\section*{How much of my hydride-terminated Si(111) has reoxidized, judging by a water drop?}

\textbf{Question.} I rinse smooth, hydride-terminated Si(111) in oxygenated water. After 1800 s I take out a piece, dry it and set a small water drop on it. The equilibrium contact angle, measured through the water, is $70^\circ$. For the references I assume $85^\circ$ on the full hydride and $20^\circ$ on the full oxide, and for each of the three angles an assumed standard deviation of $2^\circ$. What fraction of the surface is oxide? May I interpolate linearly in the angle? And how long may I rinse if the oxide fraction is to stay at or below 0.1?

\medskip
\textbf{Answer.} Interpolate in the cosine of the angle, not in the angle. With your numbers the oxide fraction is 0.299, and the rinse may last 534 s if the remaining hydride oxidizes at a constant rate per unit area. The problems below build this up, each with its solution directly behind it.

\textbf{Conventions.} The angle $\theta$ is measured through the liquid, and $x=\cos\theta$. The liquid--vapour tension is $\gamma$; the solid--vapour and solid--liquid tensions are $\gamma_{SV}$ and $\gamma_{SL}$. The subscripts ``ox'' and ``H'' denote uniform oxide and uniform hydride, with $0<\theta_{ox}<\theta_H<\pi$. The drop has a fixed volume, gravity is left out, and its free surface is a spherical cap. The solid is flat and rigid, so that its true area equals its projected area.

\subsection*{Problem 1: What does spreading cost in free surface?}

A cap of fixed volume $V$ spreads a little. Its base area $S$ changes by $dS$ and its liquid--vapour area $A$ by $dA$. Find $dA/dS$.

\textbf{Solution.} For a sphere of radius $r$ the cap has
\begin{equation}
A=2\pi r^2(1-x),\qquad S=\pi r^2(1-x^2),\qquad V=\frac{\pi r^3}{3}(1-x)^2(2+x).
\label{eq:cap}
\end{equation}
Setting the derivative of $\ln V$ with respect to $x$ to zero gives
\begin{equation}
\frac{1}{r}\frac{dr}{dx}=\frac13\left(\frac{2}{1-x}-\frac{1}{2+x}\right)=\frac{1+x}{(1-x)(2+x)} .
\label{eq:drdx}
\end{equation}
Put this into the derivatives of $A$ and $S$:
\begin{equation}
\frac{dA}{dx}=2\pi r^2\left[\frac{2(1+x)}{2+x}-1\right]=\frac{2\pi r^2\,x}{2+x},
\label{eq:dA}
\end{equation}
\begin{equation}
\frac{dS}{dx}=2\pi r^2\left[\frac{(1+x)^2}{2+x}-x\right]=\frac{2\pi r^2}{2+x}.
\label{eq:dS}
\end{equation}
Their ratio is
\begin{equation}
\frac{dA}{dS}=\cos\theta .
\label{eq:dAdS}
\end{equation}
Equation \eqref{eq:dS} also shows that $S$ grows steadily with $\cos\theta$: at fixed volume, a wider base means a smaller angle.

\subsection*{Problem 2: Which angle does a uniform surface select?}

Find the equilibrium angle on a uniform solid, and show that it belongs to a minimum of the free energy.

\textbf{Solution.} Wetting an area $S$ replaces solid--vapour interface by solid--liquid interface. Relative to the dry solid, the interfacial free energy is
\begin{equation}
F=\gamma A-(\gamma_{SV}-\gamma_{SL})\,S .
\label{eq:F}
\end{equation}
With \eqref{eq:dAdS} its slope is
\begin{equation}
\frac{dF}{dS}=\gamma\,(\cos\theta-k),\qquad k=\frac{\gamma_{SV}-\gamma_{SL}}{\gamma}.
\label{eq:slope}
\end{equation}
Let $-1<k<1$. Since $\cos\theta$ increases with $S$, the slope is negative for a base that is too small and positive for one that is too large. There is one minimum, and it obeys Young's law,
\begin{equation}
\cos\theta=k .
\label{eq:young}
\end{equation}
For the two reference surfaces this means $k_{ox}=\cos\theta_{ox}$ and $k_H=\cos\theta_H$. The two contact angles thus carry all the information about the solid that the drop needs.

\subsection*{Problem 3: What if oxide and hydride are finely mixed?}

A fraction $f$ of the area is oxide and the rest is hydride. Find the equilibrium angle under these premises:
\begin{itemize}
\item Each patch has the interfacial tensions of the corresponding uniform surface, and the borders between patches add no energy.
\item The patches are so small compared with the drop that the cap stays spherical and each strip swept by its rim contains the oxide fraction $f$.
\item The rim is free to move to the minimum of the free energy.
\end{itemize}

\textbf{Solution.} When the rim sweeps an area $dS$, it covers $f\,dS$ of oxide and $(1-f)\,dS$ of hydride. The energy changes of the two parts add:
\begin{equation}
\frac{dF}{dS}=\gamma\left[\cos\theta-f\cos\theta_{ox}-(1-f)\cos\theta_H\right].
\label{eq:mixslope}
\end{equation}
The averaged term lies between $\cos\theta_H$ and $\cos\theta_{ox}$, hence between $-1$ and $1$. The argument of Problem 2 applies again and gives one minimum, at
\begin{equation}
\cos\theta=f\cos\theta_{ox}+(1-f)\cos\theta_H .
\label{eq:cassie}
\end{equation}
This is Cassie's law for a flat surface of two components. The cosines are averaged because energies per area add, and each cosine is such an energy divided by $\gamma$.

\subsection*{Problem 4: Which oxide does the drop report?}

Suppose the oxide is not finely mixed but forms one round spot. A drop on otherwise uniform hydride is centred on it. The spot's radius $b$ is half the base radius $a_H$ that the same drop has on pure hydride, so the spot fills $1/4$ of that base. Which angle results?

\textbf{Solution.} The slope of the free energy depends on the material that the rim is crossing. There are two cases.

\emph{Rim inside the spot.} Here the base radius is smaller than $b$, and so smaller than $a_H$. By Problem 1 this means $\cos\theta<\cos\theta_H<\cos\theta_{ox}$. The slope $\gamma(\cos\theta-\cos\theta_{ox})$ is negative and the drop spreads.

\emph{Rim outside the spot.} The slope is $\gamma(\cos\theta-\cos\theta_H)$. It vanishes at $\theta=\theta_H$, where the free energy has its minimum.

The drop therefore shows $85^\circ$, as if there were no oxide at all. Inserting the covered fraction $1/4$ into \eqref{eq:cassie} would have predicted $72.5^\circ$. The wetted spot shifts the free energy by a constant, and a constant does not move the minimum.

For your wafer this fixes the meaning of $f$: it is the oxide fraction in the region around the rim. It stands for the whole piece if the mixture is the same everywhere.

\subsection*{Problem 5: From the angle back to the oxide fraction}

Solve for $f$. Then compare the result with linear interpolation in the angle, for reference angles that do not exceed $\pi/2$.

\textbf{Solution.} Equation \eqref{eq:cassie} is linear in $f$, and $\cos\theta_{ox}\neq\cos\theta_H$, so
\begin{equation}
f=\frac{\cos\theta-\cos\theta_H}{\cos\theta_{ox}-\cos\theta_H}.
\label{eq:f}
\end{equation}
The limits are right: $\theta=\theta_H$ gives $f=0$ and $\theta=\theta_{ox}$ gives $f=1$. An angle outside the interval from $\theta_{ox}$ to $\theta_H$ gives $f<0$ or $f>1$, which contradicts the premises.

Linear interpolation in the angle would read
\begin{equation}
f_{lin}=\frac{\theta_H-\theta}{\theta_H-\theta_{ox}},
\qquad\text{that is}\qquad
\theta=f_{lin}\,\theta_{ox}+(1-f_{lin})\,\theta_H .
\label{eq:flin}
\end{equation}
Between $0$ and $\pi/2$ the cosine is strictly concave, so it lies above its chord:
\begin{equation}
\cos\theta>f_{lin}\cos\theta_{ox}+(1-f_{lin})\cos\theta_H
\qquad(\theta_{ox}<\theta<\theta_H).
\label{eq:chord}
\end{equation}
Subtract $\cos\theta_H$ and divide by the positive difference $\cos\theta_{ox}-\cos\theta_H$. The result is $f>f_{lin}$. On such a surface, linear interpolation in the angle underestimates the oxide.

\subsection*{Problem 6: How do errors of the angles enter?}

The three angles have independent errors with standard deviations $\sigma_\theta$, $\sigma_{ox}$ and $\sigma_H$, in radians. Find the standard deviation of $f$ to first order.

\textbf{Solution.} Write $D=\cos\theta_{ox}-\cos\theta_H$. Differentiating \eqref{eq:f} gives
\begin{equation}
\frac{\partial f}{\partial\theta}=-\frac{\sin\theta}{D},\qquad
\frac{\partial f}{\partial\theta_{ox}}=\frac{f\sin\theta_{ox}}{D},\qquad
\frac{\partial f}{\partial\theta_H}=\frac{(1-f)\sin\theta_H}{D}.
\label{eq:partials}
\end{equation}
Independent errors add in squares:
\begin{equation}
\sigma_f=\frac{1}{D}\sqrt{\sin^2\theta\,\sigma_\theta^2+f^2\sin^2\theta_{ox}\,\sigma_{ox}^2+(1-f)^2\sin^2\theta_H\,\sigma_H^2}\, .
\label{eq:sigmaf}
\end{equation}
The factors $f$ and $1-f$ weight the references. On a surface with little oxide, the hydride reference counts almost fully, while the oxide reference enters with the small factor $f$.

\subsection*{Problem 7: Your Si(111)--H piece in the oxygenated rinse}

Evaluate the reading taken after 1800 s. Then find the rinse time at which the oxide fraction reaches $f_{lim}=0.1$. Assume that the rinse starts from pure hydride and that the remaining hydride area oxidizes at a constant rate $1/\tau$ per unit area.

\textbf{Solution.} \emph{Oxide fraction.} The cosines are 0.3420 for the reading, 0.08716 for the hydride and 0.9397 for the oxide. Equation \eqref{eq:f} gives
\begin{equation}
f=\frac{0.3420-0.08716}{0.9397-0.08716}=0.299.
\label{eq:fnum}
\end{equation}
Linear interpolation in the angle would have given 0.231, which is lower, as Problem 5 requires.

Between the two reference angles the cosine result runs above the straight line of linear interpolation, and the gap is wider in the middle of the range than at your reading of $70^\circ$. The curves show $f$ from \eqref{eq:f} and $f_{lin}$ from \eqref{eq:flin} against the measured angle $\theta$, with the references held at $\theta_{ox}=20^\circ$ and $\theta_H=85^\circ$.

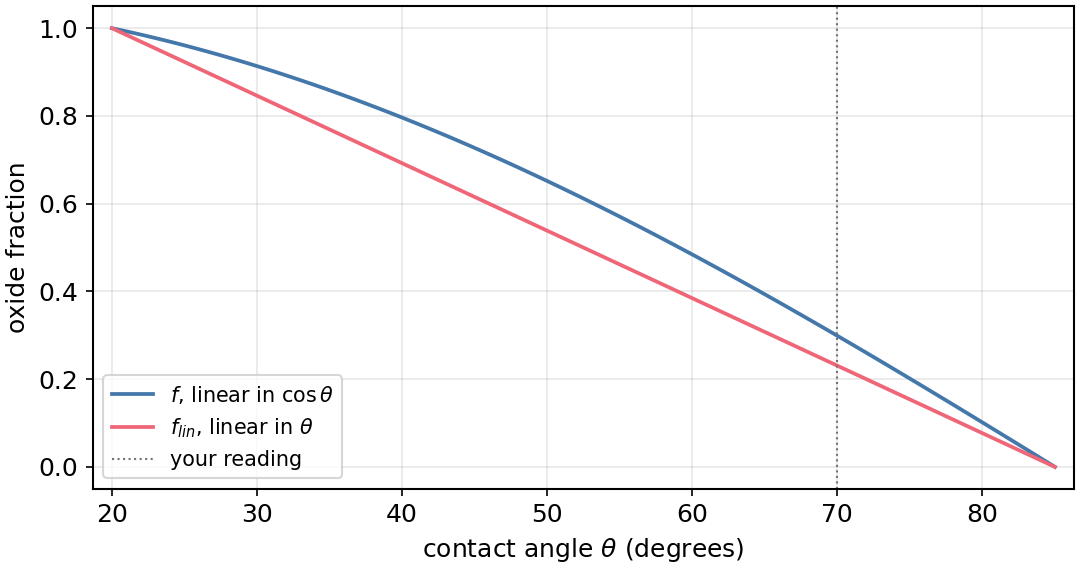

\emph{Its error.} With $2^\circ$ for each angle, converted to radians, \eqref{eq:sigmaf} gives $\sigma_f=0.048$. The reading on the rinsed piece contributes most, the hydride reference comes second and the oxide reference contributes least. A better measurement should begin with the rinsed piece.

\emph{Rate.} The assumed law and its solution with $f(0)=0$ are
\begin{equation}
\frac{df}{dt}=\frac{1-f}{\tau},\qquad f(t)=1-e^{-t/\tau}.
\label{eq:kin}
\end{equation}
One reading $f$ at time $t$ fixes the time constant:
\begin{equation}
\tau=\frac{t}{-\ln(1-f)} .
\label{eq:tau}
\end{equation}
Here $\tau$ is 5070 s.

\emph{Permitted rinse time.} Setting $f(t_{lim})=f_{lim}$ gives
\begin{equation}
t_{lim}=-\tau\ln(1-f_{lim})=t\,\frac{\ln(1-f_{lim})}{\ln(1-f)} ,
\label{eq:tlim}
\end{equation}
which is 534 s. If the times are free of error, differentiating \eqref{eq:tlim} with respect to $f$ gives, to first order,
\begin{equation}
\sigma_t=\frac{t_{lim}\,\sigma_f}{(1-f)\,\left|\ln(1-f)\right|} ,
\label{eq:sigmat}
\end{equation}
or 100 s.

\emph{Can the drop confirm the limit?} At $f_{lim}$, equation \eqref{eq:cassie} predicts an angle of $80.1^\circ$, which is 4.9 degrees below the hydride reference. Evaluating \eqref{eq:sigmaf} there gives a standard deviation of 0.055 for the oxide fraction. Twice that value exceeds $f_{lim}$ itself. With your assumed errors, one drop at the limit does not distinguish the permitted oxide from none at the level of two standard deviations. The later reading, extrapolated back through \eqref{eq:tlim}, sets the limit at the price of the assumed rate law.

All these numbers belong to the model surface defined by your two assumed reference angles. The fraction $f$ is an area fraction: if the oxide patches grow thicker without growing wider, and $\theta_{ox}$ stays the same, the contact angle does not change.